APPENDIX: CHALCOGEN-PRESSURE WINDOW OF A LAYERED DICHALCOGENIDE

A layered dichalcogenide MX₂ that borders a chalcogen-poorer solid MX_y and the condensed chalcogen X is stable as the sole condensed phase for

2[G(MX₂) − G(MX_y)]/(2 − y) < RT ln(p_X₂/p°) < RT ln(p_X₂,sat/p°).   (1)

Here p_X₂ is the partial pressure of the molecule X₂, p° = 1 bar, and p_X₂,sat is the partial pressure of X₂ in the vapour saturated with condensed X. The derivation finds the condensed phases that minimise the Gibbs energy in contact with a gas of given chalcogen potential.

1. Conventions and premises

(a) The temperature T, the total pressure and the partial pressures of the gas are fixed. The gas is an ideal mixture, and it is large enough that exchange with the solid leaves its composition unchanged.

(b) One mole of M is present, all of it in condensed phases. Each solid MX_z has a fixed composition z, with z = 0 for the metal itself. Condensed X is pure.

(c) G_z is the Gibbs energy of formation of MX_z per mole of M, for the reaction

M(s) + (z/2) X₂(g, 1 bar) → MX_z(s).   (2)

Thus G_0 = 0. For a compound written M_aX_b, z = b/a and G_z is the Gibbs energy of formation of one mole of M_aX_b divided by a. If a composition has several polymorphs, G_z belongs to the one of lowest Gibbs energy.

(d) G_L is the Gibbs energy of two moles of condensed X atoms, measured from one mole of X₂ gas at 1 bar.

(e) The Gibbs energies of condensed phases are taken as independent of total pressure.

(f) MX₂ borders MX_y, with 0 ≤ y < 2, and condensed X. This means that each of these two pairs can coexist at T at some chalcogen potential, with no other phase lowering the Gibbs energy there. The temperature is not one at which MX_y, MX₂ and condensed X all coexist.

2. The chalcogen potential

At constant temperature the chemical potential of an ideal gas changes with its partial pressure p by dμ = (RT/p) dp. Integration from p° to p_X₂ gives

λ ≡ μ(X₂) − μ°(X₂) = RT ln(p_X₂/p°).   (3)

This λ is the chalcogen potential per mole of X₂. One mole of X atoms has the potential λ/2 on the same scale.

The gas may also hold other molecules X_n. When they are in equilibrium with X₂, the reaction (n/2) X₂ ⇌ X_n requires μ(X_n) = (n/2) μ(X₂). If the gas gives up dN moles of X atoms, its Gibbs energy then falls by (λ/2) dN on the scale of equation (3), whichever molecules supply the atoms. The partial pressure of X₂ therefore fixes the chalcogen potential even when X₂ is a minority species.

3. The function to be minimised

Let f_z be the fraction of M present as MX_z, so that f_z ≥ 0 and Σ f_z = 1. Let c ≥ 0 be the amount of condensed X, counted in moles of X₂ units. The condensed phases contain Σ z f_z + 2c moles of X atoms, all drawn from the gas.

Relative to one mole of solid M and the untouched gas, the Gibbs energy is the sum of two parts. The condensed phases contribute Σ f_z G_z + c G_L. The loss of X atoms from the gas contributes −(λ/2)(Σ z f_z + 2c). Collecting terms gives

Φ = Σ f_z ω_z + c (G_L − λ),   (4)

ω_z = G_z − (z/2) λ.   (5)

At fixed T, total pressure and chalcogen potential, equilibrium is the minimum of Φ. The first sum is a weighted mean of the ω_z, so it cannot lie below the smallest ω_z. It reaches that value when all M is in the phase with the smallest ω_z. The second term decides separately whether condensed X forms.

4. The lower edge

Compare MX₂ with MX_y. From equation (5),

ω_y − ω_2 = G_y − G_2 + [(2 − y)/2] λ.   (6)

MX₂ is favoured over MX_y when this difference is positive. Since 2 − y is positive, division by (2 − y)/2 keeps the direction of the inequality:

λ > λ_low,   λ_low = 2(G_2 − G_y)/(2 − y).   (7)

With equation (3), this is the left-hand inequality in (1). The equilibrium pressure is

p_low = p° exp{2(G_2 − G_y)/[(2 − y)RT]}.   (8)

The factor 2/(2 − y) follows from the balanced reaction

MX_y + [(2 − y)/2] X₂(g) → MX₂,   (9)

which consumes (2 − y)/2 moles of X₂ per mole of M. Substituting λ_low into equation (6) also gives

ω_y − ω_2 = [(2 − y)/2] (λ − λ_low).   (10)

This is the driving force for converting MX_y to MX₂, per mole of M. It vanishes at the lower edge and changes sign there.

5. The upper edge

In equation (4), condensed X contributes c(G_L − λ). For λ < G_L, any positive c raises Φ, so the minimum has c = 0. For λ > G_L, Φ falls as c grows, so X condenses. Condensed X and gas coexist at

λ_sat = G_L = RT ln(p_X₂,sat/p°).   (11)

The condition for the absence of condensed X is therefore λ < λ_sat, the right-hand inequality in (1).

A gas with λ > λ_sat is supersaturated. In a closed vessel that holds enough chalcogen, condensation lowers the partial pressure of X₂ until it reaches p_X₂,sat. The upper edge thus marks the appearance of condensed X beside MX₂. It does not mark a decomposition of MX₂.

6. No other phase narrows the window

It remains to exclude every other compound MX_w, including those richer in X than MX₂. Define

D_w(λ) = ω_w − ω_2 = G_w − G_2 − [(w − 2)/2] λ.   (12)

By premise (f), MX₂ coexists with MX_y at λ_low and no other phase has a lower ω there. Hence D_w(λ_low) ≥ 0. By the same premise, MX₂ coexists with condensed X at λ_sat, so D_w(λ_sat) ≥ 0.

Applying the second statement to w = y and using equation (10) gives λ_low ≤ λ_sat. Equality would make MX_y, MX₂ and condensed X coexist, which premise (f) excludes. Hence λ_low < λ_sat.

Any potential between the edges can be written as λ = (1 − t)λ_low + tλ_sat with 0 < t < 1. Because D_w is linear in λ,

D_w(λ) = (1 − t) D_w(λ_low) + t D_w(λ_sat) ≥ 0.   (13)

Both weights are positive. The sum could vanish if and only if D_w vanished at both edges. For w ≠ 2 the line D_w has a nonzero slope and cannot vanish at two different potentials. Therefore D_w(λ) > 0 inside the window.

MX₂ is thus the stable M-bearing phase throughout the interval. Below λ_low, MX_y has a smaller ω than MX₂. Above λ_sat, condensed X forms. The two inequalities in (1) are therefore both sufficient and necessary for MX₂ to be the sole condensed phase, apart from the coexistence points themselves.

7. Width of the window

Subtracting equation (7) from equation (11) gives

RT ln(p_X₂,sat/p_low) = G_L − 2(G_2 − G_y)/(2 − y).   (14)

The same width follows from the reaction with condensed chalcogen,

MX_y + (2 − y) X(cond) → MX₂,   (15)

whose Gibbs energy per mole of M is

ΔG_c = G_2 − G_y − [(2 − y)/2] G_L.   (16)

Multiplication by −2/(2 − y) reproduces the right-hand side of equation (14), so

RT ln(p_X₂,sat/p_low) = −2ΔG_c/(2 − y).   (17)

The window is open when ΔG_c is negative. The gas reference cancels from its logarithmic width, since reaction (15) contains condensed phases alone.

Equation (8) also shows how an error in the Gibbs energies moves the lower edge. If G_2 − G_y is changed by ε, p_low is multiplied by

exp{2ε/[(2 − y)RT]}.   (18)

For a given ε and T, this factor departs further from unity as y approaches 2.

8. Partial pressure and total chalcogen pressure

Write x = p_X₂/p°. For each other molecule X_n, the equilibrium constant of (n/2) X₂ ⇌ X_n is

K_n = (p_Xn/p°)/x^(n/2).   (19)

The total pressure of chalcogen molecules is therefore

P_X/p° = x + Σ K_n x^(n/2),   (20)

where the sum runs over all molecules other than X₂. Each term increases with x, so P_X determines x uniquely at fixed temperature. Each term is also positive, so the total saturated vapour pressure exceeds p_X₂,sat whenever another molecule is present. Inserting the total pressure into (1) in place of p_X₂,sat would raise the upper edge by RT ln(P_X,sat/p_X₂,sat).

9. Numerical illustration: MoS₂ between Mo₂S₃ and liquid sulfur

The following model of the Mo–S system at 1100 K contains the condensed phases Mo, Mo₂S₃, MoS₂ and liquid sulfur. Its Gibbs energies are assumed parameters, so the resulting pressures belong to the model:

G(MoS₂) = −200 kJ/mol, assumed, per mole of MoS₂;
G(Mo₂S₃) = −310 kJ/mol, assumed, per mole of Mo₂S₃;
G_L = 25 kJ/mol, assumed, per two moles of S atoms in the liquid.

All three are referred to S₂ gas at 1 bar, and the first two also to solid Mo. The lower sulfide has y = 3/2. Its Gibbs energy per mole of Mo is half the value for Mo₂S₃, namely G_y = −155 kJ/mol.

Lower edge. Since 2/(2 − y) = 4,

λ_low = 4(G_2 − G_y) = −180 kJ/mol,
p_low = 2.84 × 10⁻⁹ bar.

The balanced reaction Mo₂S₃ + ½ S₂ → 2 MoS₂ gives the same result: its equilibrium condition is 2G(MoS₂) − G(Mo₂S₃) = ½ RT ln(p_S₂/p°).

Upper edge. Equation (11) gives

p_S₂,sat = exp(G_L/RT) bar = 15.4 bar.

The model window is therefore

2.84 × 10⁻⁹ bar < p_S₂ < 15.4 bar,

a span of 9.73 decades in pressure.

Check of the borders. At λ_low, ω is 0 for Mo and −20 kJ/mol for both Mo₂S₃, counted per mole of Mo, and MoS₂. Metallic Mo therefore lies above the coexisting sulfides. At λ_sat, ω is 0 for Mo, −174 kJ/mol for Mo₂S₃ per mole of Mo, and −225 kJ/mol for MoS₂. MoS₂ is the lowest of the three and coexists with liquid sulfur. Premise (f) is thus satisfied within the model.

The plot below shows ω_z per mole of Mo for the three Mo-bearing phases against the chalcogen potential, with the model Gibbs energies at 1100 K held fixed. The lowest line passes from Mo to Mo₂S₃ and then, at λ_low = −180 kJ/mol, to MoS₂. At λ_sat = 25 kJ/mol the MoS₂ line crosses no other, since this edge marks the condensation of sulfur and not a decomposition of MoS₂.

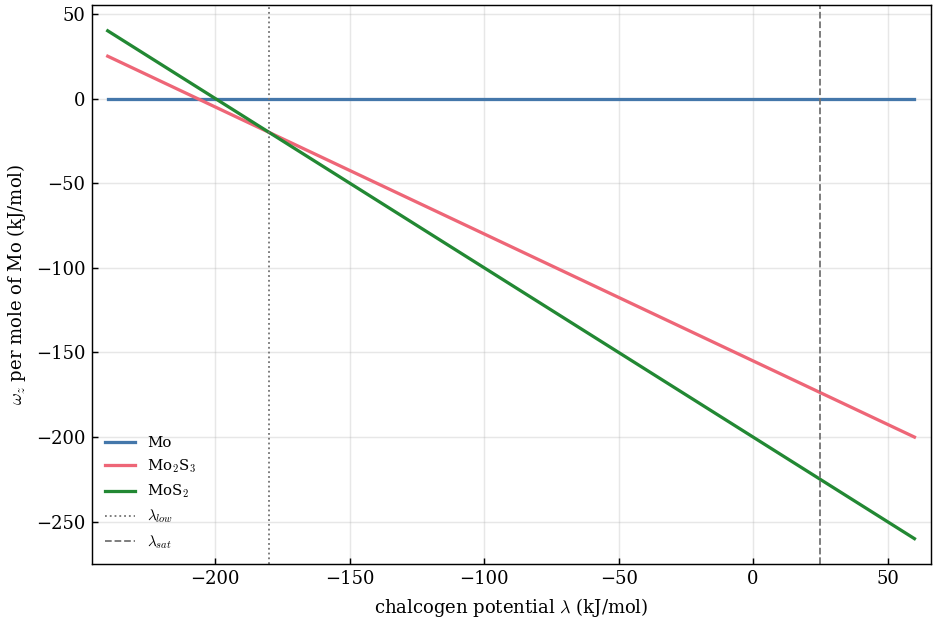

A point inside the window. For a given S₂ partial pressure of 10⁻³ bar, λ = −63.2 kJ/mol. By equation (10), the driving force for converting Mo₂S₃ to MoS₂ is 29.2 kJ per mole of Mo. Condensation of sulfur would raise the Gibbs energy by λ_sat − λ = 88.2 kJ per mole of S₂. MoS₂ is therefore the sole condensed phase at this pressure.

Total sulfur pressure. Let the model vapour contain S₂ and S₈, with an assumed constant K₈ = 10⁻⁴ for 4 S₂ ⇌ S₈. At saturation the partial pressure of S₈ is K₈(p_S₂,sat/p°)⁴ bar = 5.60 bar, and the total pressure is 21.0 bar. Using this total as the S₂ pressure would place the upper edge too high by 2.84 kJ/mol.

Sensitivity. An assumed error of +2 kJ/mol in G_2 − G_y multiplies p_low by 2.40, according to expression (18). The upper edge is unchanged, because equation (11) contains neither G_2 nor G_y.